STERIC SHIELDING BY RANDOMLY PLACED INHIBITORS

Statement

Inhibitor molecules sit at random on a flat oxide surface. Their centres form a homogeneous Poisson process with n centres per unit area, and each inhibitor acts as a hard disc of effective radius ri. A precursor acts as a hard disc of radius rp. The probability that a precursor centred at a given position overlaps no inhibitor is

φ(rp) = exp[−πn(ri + rp)²].   (1)

The inhibitor density that lowers this probability to a chosen value φ*, with 0 < φ* < 1, is

n*(rp) = ln(1/φ*) / [π(ri + rp)²].   (2)

Since n* falls as rp grows, a bulkier precursor is blocked to the same degree at a lower inhibitor density.

Conventions

All radii are those of the molecules projected onto the surface plane. The contact distance is R = ri + rp, with ri > 0 and rp > 0. The symbol ln is the natural logarithm. A position is called accessible to a precursor if a precursor disc centred there shares no interior point with any inhibitor disc. Discs that merely touch do not overlap. Equation (1) refers to one position chosen without regard to where the inhibitors are. It is not the probability that an accessible position exists somewhere on the surface.

Premises

(a) The surface is flat and laterally homogeneous, and the inhibitors do not move or leave while the precursor arrives.

(b) For every bounded region of area A, the number N of inhibitor centres in it has a Poisson distribution with mean nA. Given N, the centres are independent and uniformly distributed over the region. Inhibitor centres therefore do not exclude one another, and inhibitor discs may overlap.

(c) Every inhibitor has the same radius ri. Corollary 5 relaxes this premise.

(d) The surface carries no previously adsorbed precursor, so inhibitors are the only obstacles.

Proof of equation (1)

Step 1: overlap is a condition on the distance between centres.

Let d be the distance between an inhibitor centre and the precursor centre. Suppose first that d < R. Take the point on the line segment between the centres that lies at distance d·ri/R from the inhibitor centre. Its distance from the precursor centre is d − d·ri/R = d·rp/R. Because d/R < 1, these distances are smaller than ri and rp respectively. The point is interior to both discs, so the discs overlap.

Suppose conversely that some point is interior to both discs. It is closer than ri to the inhibitor centre and closer than rp to the precursor centre. The triangle inequality then gives d < ri + rp = R.

The discs therefore overlap if and only if d < R. A position is accessible exactly when no inhibitor centre lies inside the circle of radius R around it.

Step 2: the area of the exclusion zone.

Summing rings of radius r and width dr gives the area in which an inhibitor centre would block the position:

a = ∫₀ᴿ 2πr dr = πR² = π(ri + rp)².   (3)

The radii add before they are squared. The zone is therefore larger than the sum of the two disc areas, πri² + πrp², by the cross term 2πri·rp.

Step 3: a fixed number of inhibitors.

Choose a bounded region of area A that contains the whole exclusion zone. By premise (b), a single inhibitor centre in the region falls in the zone with probability a/A and misses it with probability 1 − a/A. Given N centres, their independence makes the probability that all of them miss the zone

P(accessible | N) = (1 − a/A)ᴺ.   (4)

Step 4: the average over the number of inhibitors.

The Poisson probability of N centres is exp(−nA)(nA)ᴺ/N!. The law of total probability gives

φ = Σ exp(−nA) (nA)ᴺ/N! · (1 − a/A)ᴺ, summed over N = 0, 1, 2, …

The two N-th powers combine, because nA(1 − a/A) = nA − na:

φ = exp(−nA) Σ (nA − na)ᴺ/N!.

The sum is the exponential series of nA − na. Hence

φ = exp(−nA) exp(nA − na) = exp(−na).   (5)

The area A of the auxiliary region has cancelled, so the result does not depend on the choice of region. Inserting (3) in (5) gives equation (1). ∎

The product na is the mean number of inhibitor centres in the exclusion zone. Equation (5) is the Poisson probability that this number is zero.

Proof of equation (2) and of the size effect

Set φ = φ* in equation (1) and take logarithms: ln φ* = −πn(ri + rp)². Solving for n gives equation (2). The numerator ln(1/φ*) is positive and does not contain rp, while the denominator increases with rp. Thus n* decreases strictly with rp. ∎

At fixed n > 0, differentiating equation (1) gives

∂φ/∂rp = −2πn(ri + rp) φ < 0,   (6)

so an increase in precursor radius lowers the accessibility at every inhibitor density.

Corollary 1: two precursors on the same inhibited surface

Let a compact precursor have radius rc and a bulky one radius rb > rc. Write Rc = ri + rc and Rb = ri + rb. The quotient of their accessibilities follows from Rb² − Rc² = (Rb − Rc)(Rb + Rc):

φ(rb)/φ(rc) = exp[−πn(rb − rc)(2ri + rb + rc)].   (7)

The quotient of the densities needed to reach the same φ* follows from equation (2):

n*(rb)/n*(rc) = (Rc/Rb)².   (8)

The target φ* cancels in (8). If the surface carries the density n*(rb), the compact precursor retains the accessibility

exp[−π n*(rb) Rc²] = exp[(Rc/Rb)² ln φ*] = (φ*)^((Rc/Rb)²).   (9)

Since the exponent (Rc/Rb)² is less than 1 and φ* is less than 1, this value exceeds φ*. The inhibitor density n*(rb), which just meets the target for the bulky precursor, therefore fails to meet it for the compact one.

Corollary 2: accessible area and bare area

Consider a surface region of area B. Its accessible area is the integral over the region of an indicator that equals 1 at accessible positions and 0 elsewhere. The indicator is non-negative, so Tonelli's theorem allows the expectation to be taken inside the integral. The expectation of the indicator is φ at every position, and the mean accessible area is φB. Equation (1) is thus also the mean fraction of the surface on which a precursor centre can be placed.

A point is bare if no inhibitor disc covers it. The argument of Steps 2 to 4, with the radius ri in place of R, gives the mean bare fraction

β = exp(−πn·ri²).   (10)

Every accessible position is bare, because R > ri. Dividing (1) by (10) gives the conditional probability that a bare position is accessible:

φ/β = exp[−πn·rp(2ri + rp)].   (11)

The difference β − φ is the mean fraction of the surface that is bare yet sterically shielded. It is positive for every n > 0, so the bare fraction overestimates the accessible fraction.

Corollary 3: distance to the nearest inhibitor

Let D be the distance from the chosen position to the nearest inhibitor centre. The event D ≥ r means that no centre lies inside the circle of radius r. Steps 2 to 4, with r in place of R, give

P(D ≥ r) = exp(−πnr²).   (12)

The mean of a non-negative random variable is the integral of this probability over r. The Gaussian integral then gives

⟨D⟩ = ∫₀^∞ exp(−πnr²) dr = 1/(2√n).   (13)

A precursor fits at the position if D ≥ ri + rp. When D > ri, the largest disc centred at the position that overlaps no inhibitor has radius D − ri. Equation (1) is therefore the probability that a disc of radius rp centred at the position fits.

Corollary 4: selectivity of the first arrival

Add three premises. A second surface, the growth surface, carries no inhibitors. On each surface, one precursor arrives at a uniformly distributed position that is independent of the inhibitors. It reacts with the same probability s > 0 at an accessible position and with probability zero at a blocked one.

The reaction probability is then s on the growth surface and sφ on the inhibited surface. Define the selectivity S as the difference of these probabilities divided by their sum. The factor s cancels:

S = (1 − φ)/(1 + φ) = [1 − exp(−na)]/[1 + exp(−na)].

Multiplying numerator and denominator by exp(na/2) gives

S = tanh(na/2) = tanh[πn(ri + rp)²/2].   (14)

The hyperbolic tangent increases with its argument. At equal inhibitor density, the first-arrival selectivity is therefore larger for the bulkier precursor.

Corollary 5: inhibitors of unequal size

Replace premise (c) by the following. The inhibitor radii are independent of one another and of the positions, are bounded, and have mean μ and variance σ². Choose the auxiliary region large enough to contain the exclusion zone of the largest possible inhibitor. One inhibitor then blocks the position with probability ⟨π(ri + rp)²⟩/A, where the brackets denote the mean over ri. Steps 3 and 4 remain valid with this mean area in place of a.

Writing ri + rp = (μ + rp) + (ri − μ) and squaring gives a cross term with zero mean. What remains is

φ = exp{−πn[(μ + rp)² + σ²]}.   (15)

At fixed mean radius, a spread in inhibitor size multiplies the accessibility by exp(−πnσ²). This factor is the same for every precursor radius.

Corollary 6: a fixed number of independently placed inhibitors

If the region contains a prescribed number N ≥ 1 of inhibitors instead of a Poisson number, equation (4) applies without averaging. With n = N/A, it reads

φ_N = (1 − na/N)ᴺ.   (16)

For 0 < u < 1, ln(1 − u) < −u. Setting u = na/N, with na < N, shows that φ_N < exp(−na). As N grows at fixed n and a, N ln(1 − na/N) tends to −na. The probability φ_N therefore tends to exp(−na), and equation (1) is recovered for a large region with independently placed inhibitors.

Numerical illustration: a bulky aminosilane on an inhibited oxide

The model system is a flat oxide surface with a prescribed inhibitor density n = 0.8 nm⁻². The inhibitors have an assumed effective radius ri = 0.25 nm. A bulky aminosilane is represented by a disc of assumed radius rb = 0.4 nm. A compact aminosilane, with assumed radius rc = 0.2 nm, meets the same inhibited oxide. The results belong to this model.

Contact distances. Adding the radii gives

Rb = 0.650 nm for the bulky aminosilane,
Rc = 0.450 nm for the compact one.

By equation (13), the mean distance from a chosen position to the nearest inhibitor centre is 0.559 nm. It lies between the two contact distances.

Exclusion zones. Equation (3) gives

a = 1.33 nm² for the bulky aminosilane,
a = 0.636 nm² for the compact one.

Multiplication by n gives the mean numbers of blocking inhibitors, 1.06 and 0.509 respectively.

Accessibility. Equation (1) gives

φ(rb) = exp(−1.06) = 0.346,
φ(rc) = exp(−0.509) = 0.601.

The bulky aminosilane finds fewer accessible positions on the same surface. Their quotient is φ(rb)/φ(rc) = 0.575.

Bare but shielded oxide. Equation (10) gives a bare fraction β = 0.855. The fraction that is bare yet inaccessible to the bulky aminosilane is β − φ(rb) = 0.509.

Density required for a target. Let the prescribed target be φ* = 0.1. Equation (2) gives

n*(rb) = 1.73 nm⁻²,
n*(rc) = 3.62 nm⁻².

The bulky aminosilane reaches the target at 0.479 times the density needed for the compact one, in agreement with equation (8). The prescribed density n is below both values, so neither precursor is blocked to the target on this surface. If the inhibitor density is raised to n*(rb), the compact aminosilane still has an accessibility of 0.332, by equation (9).

The plot below shows the accessibility φ of equation (1) against the inhibitor density n for both aminosilanes, with the radii fixed at ri = 0.25 nm, rb = 0.4 nm and rc = 0.2 nm. The curve of the bulky aminosilane falls faster and meets the target φ* = 0.1 at n*(rb), where the curve of the compact one is still well above it. The compact aminosilane reaches the target only at the higher density n*(rc) = 3.62 nm⁻².

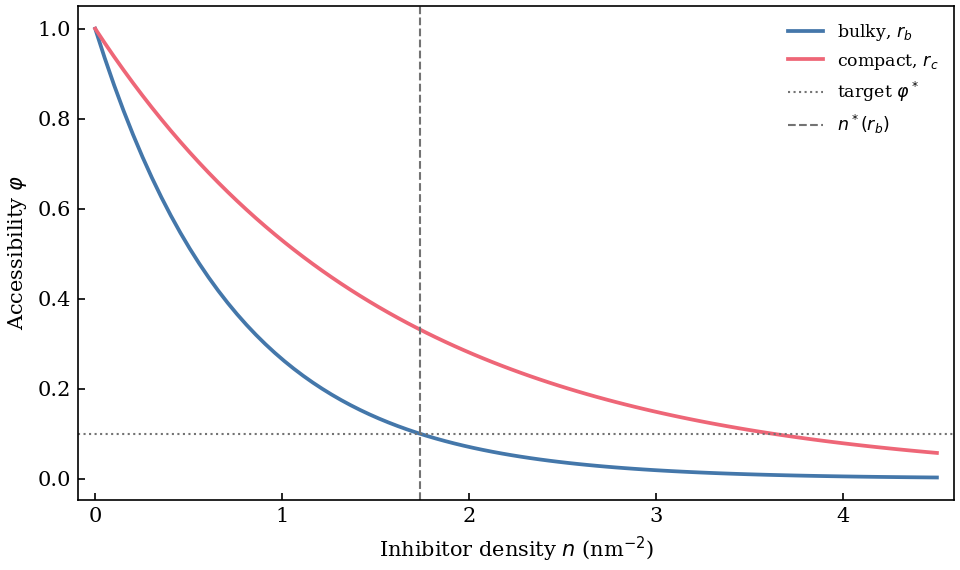

First-arrival selectivity. With the added premises of Corollary 4, equation (14) at the prescribed density n gives S = 0.486 for the bulky aminosilane and S = 0.249 for the compact one. The inhibitor layer is the same in both cases, so the difference comes from the precursor radius alone.